\section*{Minimum free-energy path in collective variables}

An atomic hop in an oxide can be described by a few collective variables $z_a=\theta_a(x)$, functions of all atomic coordinates $x_k$. The path sought in $z$-space is
\begin{equation}
\frac{dz}{ds}\ \parallel\ M(z)\,\nabla F(z),
\label{eq:mfep}
\end{equation}
where $F$ is the free energy and $M$ a tensor built from the masses. The symbol $\parallel$ means parallel or antiparallel, and repeated indices $a,b$ are summed.

\subsection*{1. Premises}

The atoms obey classical overdamped Langevin dynamics with one friction rate $\gamma$ and potential $V$:
\begin{equation}
m_k\gamma\,\dot x_k=-\frac{\partial V}{\partial x_k}+\sqrt{2k_BT\,m_k\gamma}\;\eta_k(t),
\end{equation}
with independent unit white noises $\eta_k$. The potential confines the atoms, and $\beta=1/(k_BT)$. The states $A$ and $B$ are regions defined in terms of $z$. The functions $F$ and $M$ defined below are smooth, and $M$ is positive definite.

The committor $q(x)$ is the probability of reaching $B$ before $A$ when starting from $x$. It is 0 in $A$, 1 in $B$, and elsewhere satisfies the backward equation
\begin{equation}
\sum_k\frac{1}{m_k}\frac{\partial}{\partial x_k}\left(e^{-\beta V}\frac{\partial q}{\partial x_k}\right)=0 .
\label{eq:back}
\end{equation}

\subsection*{2. Projection on the collective variables}

Consider the functional
\begin{equation}
I[q]=\int dx\,e^{-\beta V}\sum_k\frac1{m_k}\left(\frac{\partial q}{\partial x_k}\right)^2 .
\end{equation}
A variation $\delta q$ that vanishes in $A$ and $B$ gives, after integration by parts, $\delta I=-2\int dx\,\delta q$ times the left side of \eqref{eq:back}. Since $I$ is quadratic and non-negative, the committor minimises it.

Now restrict the minimisation to functions $q(x)=u(\theta(x))$. The chain rule gives $\partial q/\partial x_k=(\partial u/\partial z_a)(\partial\theta_a/\partial x_k)$. Define, up to an additive constant in $F$,
\begin{align}
e^{-\beta F(z)}&=\int dx\,e^{-\beta V}\prod_a\delta(\theta_a(x)-z_a),\\
M_{ab}(z)&=\left\langle\sum_k\frac1{m_k}\frac{\partial\theta_a}{\partial x_k}\frac{\partial\theta_b}{\partial x_k}\right\rangle_{\theta(x)=z},
\end{align}
where the average has weight $e^{-\beta V}\prod_a\delta(\theta_a-z_a)$, normalised. Sorting the integral by the value of $\theta$ yields
\begin{equation}
I=\int dz\,e^{-\beta F}M_{ab}\,\partial_a u\,\partial_b u .
\end{equation}
The same variation as before gives the projected committor equation
\begin{equation}
\partial_a\left(e^{-\beta F}M_{ab}\,\partial_b u\right)=0 .
\label{eq:proj}
\end{equation}

\subsection*{3. The equivalent diffusion}

Equation \eqref{eq:proj} is the committor equation of the It\^o diffusion
\begin{equation}
dz_a=\frac1\gamma\left(-M_{ab}\partial_bF+k_BT\,\partial_bM_{ab}\right)dt+\sqrt{\frac{2k_BT}{\gamma}}\,(M^{1/2})_{ab}\,dW_b ,
\end{equation}
because its generator acting on $u$ is $(k_BT/\gamma)\,e^{\beta F}\partial_a(e^{-\beta F}M_{ab}\partial_bu)$. The path is defined as the most probable transition path of this diffusion at low temperature.

\subsection*{4. The low-temperature path}

Low temperature means the limit $k_BT\to0$ with $F$ and $M$ held as fixed functions. The drift term with $k_BT$ then drops out. By Freidlin--Wentzell theory a trajectory has weight $e^{-S/k_BT}$ to leading exponential order, with
\begin{equation}
S=\frac\gamma4\int dt\left(\dot z+\frac{M\nabla F}{\gamma}\right)^{T}M^{-1}\left(\dot z+\frac{M\nabla F}{\gamma}\right).
\end{equation}
Reversing the sign inside both brackets changes the integrand by $\dot z\cdot\nabla F=dF/dt$, so that
\begin{equation}
S=\Delta F+\frac\gamma4\int dt\left(\dot z-\frac{M\nabla F}{\gamma}\right)^{T}M^{-1}\left(\dot z-\frac{M\nabla F}{\gamma}\right),
\label{eq:square}
\end{equation}
with $\Delta F$ the difference between the end and the start.

Let $z_A$ and $z_B$ be the minima, and $z^*$ the single lowest saddle between them, with one negative curvature. Let the two descents from $z^*$ along $-M\nabla F$ end in $z_A$ and $z_B$. Every trajectory from $z_A$ to $z_B$ must reach a free energy of at least $F(z^*)$. By \eqref{eq:square} its action up to that point is at least $F(z^*)-F(z_A)$, and the rest costs at least zero. The bound is approached, for unlimited duration, by
\begin{equation}
\gamma\dot z=+M\nabla F\ \text{(uphill)},\qquad \gamma\dot z=-M\nabla F\ \text{(downhill)} .
\end{equation}
Removing time from both pieces leaves \eqref{eq:mfep}.

The string method moves a curve $z(s,\tau)$ in a fictitious time $\tau$ by
\begin{equation}
\frac{\partial z}{\partial\tau}=-M\nabla F+\nu\,\frac{\partial z}{\partial s},
\end{equation}
where the scalar $\nu(s,\tau)$ keeps the chosen spacing along the curve. At a stationary state $M\nabla F=\nu\,\partial z/\partial s$, which is \eqref{eq:mfep}.

\subsection*{5. Isocommittor surfaces}

\textbf{At the saddle.} Put $y=z-z^*$, $F\simeq F(z^*)+\frac12y^THy$, and take $M$ at $z^*$. The matrix $M^{1/2}HM^{1/2}$ has one negative eigenvalue, $-\lambda$, by Sylvester's law of inertia. Hence there is a vector $v$ with $MHv=-\lambda v$, and the path crosses the saddle along $v$. Set $n=M^{-1}v$, so that $HMn=-\lambda n$. Inserting $u=f(\xi)$ with $\xi=n\cdot y$ in \eqref{eq:proj} gives
\begin{equation}
k_BT\,(n^TMn)\,f''+\lambda\,\xi f'=0 .
\end{equation}
With $f\to0$ and $f\to1$ on the two sides,
\begin{equation}
u=\frac12\left[1+\operatorname{erf}\left(\xi\sqrt{\frac{\lambda}{2k_BT\,n^TMn}}\right)\right].
\label{eq:erf}
\end{equation}
The isocommittor surfaces are planes with normal $n=M^{-1}v$.

\textbf{Elsewhere on the path.} On the $A$ side write $u=Ke^{-W/k_BT}$, where $W(z)$ is the least action from $z$ to $z^*$, and assume $K$ and $W$ are smooth near the path. Moving the starting point by $\delta z$ changes the least action by $-p_0\cdot\delta z$, with the momentum
\begin{equation}
p_0=\frac\gamma2M^{-1}\left(\dot z+\frac{M\nabla F}{\gamma}\right)=\nabla F
\end{equation}
on the uphill path. Thus $\nabla W=-\nabla F$, and to leading order $\nabla u\parallel\nabla F\parallel M^{-1}dz/ds$. On the $B$ side the same argument applies to $1-u$.

\subsection*{6. Change of variables}

Let $z'=f(z)$ be smooth and invertible with Jacobian $J=\partial z'/\partial z$. Then $M'=JMJ^T$, tangents become $J\,dz/ds$, and a scalar $F$ has $\nabla F=J^T\nabla'F$. Therefore
\begin{equation}
M'\nabla'F=J\,M\nabla F ,
\end{equation}
and \eqref{eq:mfep} describes the same curve. The free energy defined from the density in $z'$ is, however, $F'=F+k_BT\ln|\det J|$. The path is therefore covariant in the limit $k_BT\to0$, where the extra term vanishes. For linear changes the term is constant, and covariance holds at any temperature.

\subsection*{7. Illustration: oxygen switching in a hafnium-oxide memory layer}

Take a collinear model Hf--O--Hf in which the oxygen atom switches between two off-centre positions. The two Hf atoms are assumed to have different surroundings. With atomic positions $x_1,x_O,x_2$, choose
\begin{equation}
a=x_O-\frac{x_1+x_2}{2},\qquad b=x_2-x_1-d^*,
\end{equation}
where $d^*$ is the Hf--Hf distance at the saddle. The derivatives of $a$ are $(-\frac12,1,-\frac12)$ and those of $b$ are $(-1,0,1)$, so $M$ is constant and diagonal:
\begin{equation}
M_{aa}=\frac1{m_O}+\frac1{2m_{Hf}},\quad M_{bb}=\frac2{m_{Hf}},\quad r=\frac{M_{bb}}{M_{aa}}=\frac{4m_O}{2m_{Hf}+m_O}.
\end{equation}
The masses 15.999 and 178.49 amu give $r=0.172$.

Reflecting the chain maps $a\to-a$ and leaves $b$ unchanged. Since the surroundings of the two Hf atoms differ, this reflection is not a symmetry, and $F$ may contain a term in $ab$. The assumed free energy, with two minima of equal depth, is
\begin{equation}
F=E\left(\frac{a^2}{w^2}-1\right)^2+\frac\kappa2(b-ca)^2 ,
\end{equation}
with assumed parameters $E=0.5$ eV, $w=0.3$ \AA, $\kappa=10$ eV/\AA$^2$ and $c=0.5$. Its minima are $(a,b)=\pm(w,cw)$ and its saddle is $(0,0)$, with barrier $E$. At 300 K, $E/k_BT=19.3$.

With $\alpha=4E/w^2$, the curvatures at the saddle are $H_{aa}=-\alpha+\kappa c^2$, $H_{ab}=-\kappa c$ and $H_{bb}=\kappa$. Writing $v=(1,p)$ and eliminating $\lambda$ from $MHv=-\lambda v$ gives
\begin{equation}
\kappa c\,p^2+(\alpha-\kappa c^2+r\kappa)\,p-r\kappa c=0 .
\end{equation}
The eigenvalue of $MH$ is $M_{aa}(H_{aa}-\kappa c\,p)$, which is lower for the larger root. The negative eigenvalue therefore belongs to the positive root,
\begin{equation}
p=\frac{-D+\sqrt{D^2+4r\kappa^2c^2}}{2\kappa c},\qquad D=\alpha-\kappa c^2+r\kappa .
\end{equation}
The result is $db/da=p=0.0397$ at the saddle. Replacing $M$ by the identity, which sets $r=1$, would give 0.164. At the saddle, the mass tensor thus turns the path towards the motion of the oxygen atom.

The isocommittor normal is $n\parallel M^{-1}v\parallel(1,p/r)$, with $p/r=0.231$. The second row of the eigenvalue equation gives $\lambda=M_{bb}\kappa(c-p)/p$, and $n^TMn=M_{aa}(1+p^2/r)$. For a centred oxygen atom, $a=0$, and a Hf--Hf distance stretched by $b=0.05$ \AA, one has $\xi=(p/r)b$, and the saddle formula \eqref{eq:erf} gives
\begin{equation}
u=0.625 .
\end{equation}
In this model the centred oxygen atom is thus already more likely to reach the state $a=+w$ first: the surface $u=\frac12$ is tilted against the line $a=0$.

The committor curve shifts towards negative $a$ as the Hf--Hf distance is stretched, and reaches $u=\frac12$ at $a=-0.0116$ \AA{} for $b=0.05$ \AA. Plotted is the saddle formula \eqref{eq:erf} with $\xi=a+(p/r)b$ against the oxygen displacement $a$, for a compressed, an unchanged and a stretched Hf--Hf distance at 300 K.

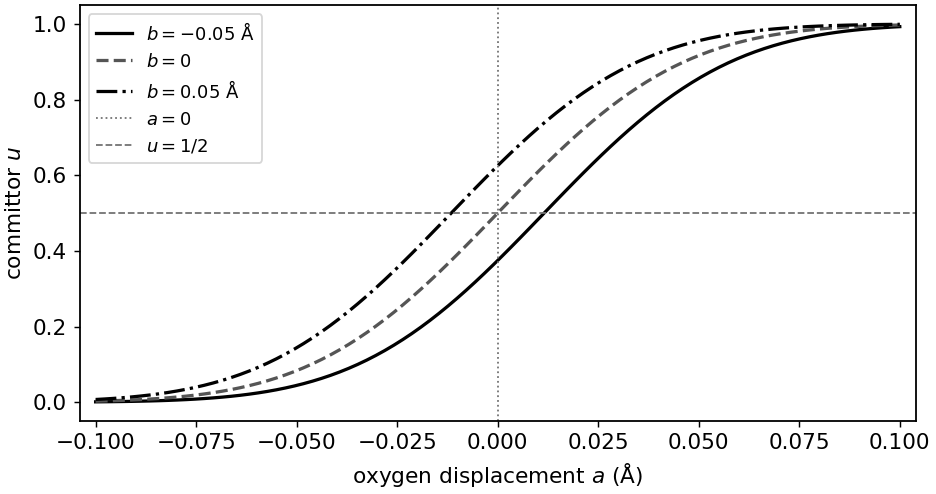

